Depth of focus of a three-beam grating image: KrF dry, pitch 400 nm

PROBLEM

A line grating is imaged in a dry KrF exposure. Given:

- vacuum wavelength λ = 248 nm
- refractive index of the image-side medium n = 1
- grating pitch at the wafer p = 400 nm
- numerical aperture NA = 0.70
- illumination: coherent, monochromatic, on axis
- polarisation: electric field parallel to the lines
- allowed path error between zero and first orders: λ/4, of either sign

The lens is free of aberrations. At best focus, z = 0, the zero order has amplitude a₀ and each first order has amplitude a₁. Both are real and positive. For part (d) take the assumed values a₀ = 0.50 and a₁ = 0.32 (dimensionless, so intensities are dimensionless too).

(a) Which orders form the image, and at what angle do the first orders travel?
(b) Derive the total depth of focus (DOF) and evaluate it.
(c) Find its large-pitch limit. What error does the limit make at this pitch?
(d) What happens to the image at the ends of the DOF? How much focus range is left if the fundamental of the intensity must keep at least a fraction f = 0.8 of its in-focus amplitude?

SOLUTION

Conventions: x runs across the lines, z along the optical axis. θ is the angle between a first order and the axis, inside the medium of index n. "Total DOF" means the full length of the allowed z interval, not its half.

(a) Orders

On-axis light gives order m the transverse wavenumber 2πm/p. The wavenumber in the medium is k = 2πn/λ. Hence

sin θₘ = mλ/(n p), and order m passes the lens if |m|λ/p ≤ NA.

First orders: λ/p = 0.620, below NA = 0.70. They pass.
Second orders: 2λ/p = 1.24, above NA. They are blocked, and so are all higher orders.

Three beams remain: 0, +1, −1. For the first orders

sin θ = λ/(n p) = 248 nm / (1 × 400 nm) = 0.620
θ = 38.3°
cos θ = √(1 − sin²θ) = 0.78460

(b) Total DOF

Each beam is a plane wave. Its phase grows along z with the axial component of its wavevector: k for the zero order, k cos θ for both first orders. The field is parallel to the lines in all three beams, so the amplitudes add as scalars:

E(x,z) = a₀ exp(ikz) + 2a₁ exp(ikz cos θ) cos(2πx/p)

The phase difference between zero and first orders is

φ(z) = kz(1 − cos θ) = (2πn/λ) z (1 − cos θ).

As an optical path difference this is

OPD(z) = λφ/(2π) = n z (1 − cos θ).

The condition |OPD| ≤ λ/4 gives

|z| ≤ λ/[4n(1 − cos θ)].

The interval extends equally far to both sides of z = 0, so its full length is

DOF = λ/[2n(1 − cos θ)], with sin θ = λ/(n p).

Numbers:

DOF = 248 nm / [2 × 1 × (1 − 0.78460)] = 576 nm, or ±288 nm about best focus.

Check at z = DOF/2:

zero-order path: n z = 287.8 nm
first-order path: n z cos θ = 225.8 nm
difference: 62.0 nm = λ/4

NA does not appear in the result. The pitch sets the angle; NA only has to select the three beams, λ/p ≤ NA < 2λ/p.

(c) Large-pitch limit

Multiply numerator and denominator by 1 + cos θ and use 1 − cos²θ = sin²θ = λ²/(n²p²):

DOF = λ(1 + cos θ)/(2n sin²θ) = (n p²/λ) × (1 + cos θ)/2

For p → ∞ at fixed λ and n, θ → 0 and the last factor tends to 1:

DOF → n p²/λ.

The limit keeps three beams, so NA must shrink along with λ/p to satisfy the condition in (b).

At the given pitch:

n p²/λ = 1 × (400 nm)² / (248 nm) = 645 nm
(1 + cos θ)/2 = 0.892
product: 576 nm, as in (b)

The paraxial expression is too large by 12 %. The sign of the error is the same at every finite pitch with propagating first orders, because there cos θ < 1.

(d) Image at the ends of the DOF

Square the modulus of E:

I(x,z) = a₀² + 4a₁² cos²(2πx/p) + 4a₀a₁ cos φ cos(2πx/p)

With cos²u = (1 + cos 2u)/2 this splits into three parts:

- mean: a₀² + 2a₁², independent of z
- fundamental, period p: amplitude 4a₀a₁ cos φ
- second harmonic, period p/2: amplitude 2a₁², independent of z

The fundamental comes from interference of the zero order with the first orders. It alone depends on focus.

A path error of λ/4 means φ = π/2, so cos φ = 0. At the ends of the DOF the fundamental is gone, and the remaining modulation has period p/2. The λ/4 criterion therefore marks the first zeros of the fundamental on either side of focus.

Now require cos φ ≥ f in the interval around z = 0. This means |φ| ≤ arccos f, with the angle in radians. Since φ is proportional to z and reaches π/2 at z = DOF/2,

DOF_f = DOF × (2/π) arccos f.

Numbers:

arccos 0.8 = 0.6435 rad
DOF_f = 576 nm × (2/π) × 0.6435 = 236 nm, or ±118 nm.

Intensities for the assumed amplitudes, at the space centre (x = 0) and the line centre (x = p/2):

I(0) = a₀² + 4a₁² + 4a₀a₁ cos φ
I(p/2) = a₀² + 4a₁² − 4a₀a₁ cos φ

z (nm) | cos φ | I(0) | I(p/2) | I(0) − I(p/2)
0 | 1 | 1.300 | 0.020 | 1.280
118 | 0.8 | 1.172 | 0.148 | 1.024
288 | 0 | 0.660 | 0.660 | 0

In the last row space centre and line centre receive the same intensity. No threshold on the intensity can then tell one from the other.

The intensity I(x,z) is plotted across the lines at best focus, at z = DOF_f/2 and at z = DOF/2, for λ = 248 nm, n = 1, p = 400 nm, a₀ = 0.50 and a₁ = 0.32, with f = 0.8. At the end of DOF_f the bright spaces still stand clear of the dark lines. At the end of the full DOF the line centres are as bright as the space centres, and the pattern repeats every p/2.

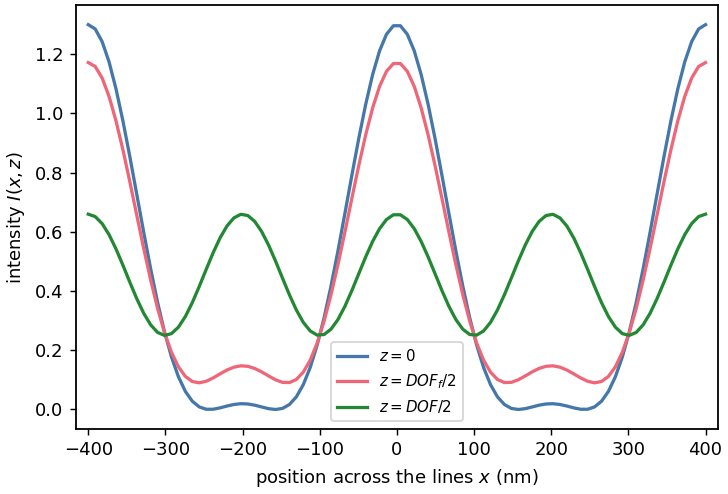

RESULT

For on-axis coherent light, three beams and an allowed path error of ±λ/4:

DOF = λ/[2n(1 − cos θ)] = 576 nm
Large-pitch expression: n p²/λ = 645 nm
Range with at least a fraction 0.8 of the fundamental: 236 nm